"The variance formula is most accurate for a mode that hardly fluctuates." Many would say so of a fermion mode that is almost always empty or almost always full, and would expect trouble at half filling, where the fluctuations are largest.

Take one mode with mean occupation $f$ and occupation number $n=0$ or $1$. Its counting function is $\chi_s(\theta)=\langle e^{i\theta n}\rangle=1+(e^{i\theta}-1)f$, where $s$ labels one auxiliary-field configuration of a Monte Carlo calculation, within which the particles do not interact. For small $\theta$, $-\ln|\chi_s|\approx f(1-f)\,\theta^2/2$, which needs only the variance $f(1-f)$. The map shows the percentage error of this formula.

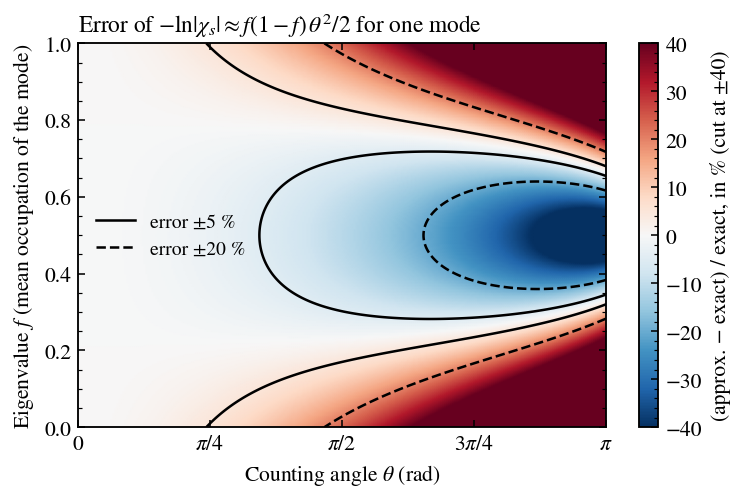

Start on the left and move right along the bottom edge, where the mode is nearly empty. The solid 5 % line arrives just before $\pi/4$. Now do the same along $f=0.5$, and note where you first meet a solid line. The half-filled mode, with the largest variance, keeps to 5 % over the longer range.

The colours tell why. Near the bottom edge the exact result is close to $f(1-\cos\theta)$. The cosine flattens the curve while the parabola keeps rising, so the formula overshoots: red. At half filling $|\chi_s|=\cos(\theta/2)$, which falls to zero at $\theta=\pi$. Its logarithm diverges there, and the parabola is left behind: blue.

The next term of each expansion gives the relative error:

- nearly empty or nearly full: $+\theta^2/12$
- half filled: $-\theta^2/24$

Setting the first to 0.05 gives $\theta=\sqrt{0.6}\approx0.77$, close to where the line meets the edge. The second coefficient is half as large, so the same size of error comes at an angle $\sqrt2$ times larger. Check this against your reading at $f=0.5$.

Since the error changes sign between the edge and the middle, it must vanish somewhere on the way. That is the pale channel between the solid lines. Follow $f=0.25$ to the right and see how far past $\pi/2$ you get before leaving it.

So the range is:

- **Any $f$, within 5 %:** $\theta$ up to about 0.75 rad.
- **Any $f$, within 20 %:** nearly twice that, set by the dashed lines at the top and bottom edges.
- **$f$ near 0.25 or 0.75, within 5 %:** most of the way to $\pi$.

The original claim does hold for the absolute error at small angles: a nearly empty mode contributes little to $-\ln|\chi_s|$, so even a large percentage of it is small. But contributions from independent modes add. If all of them are nearly empty, their sum is wrong by the same percentage as each one.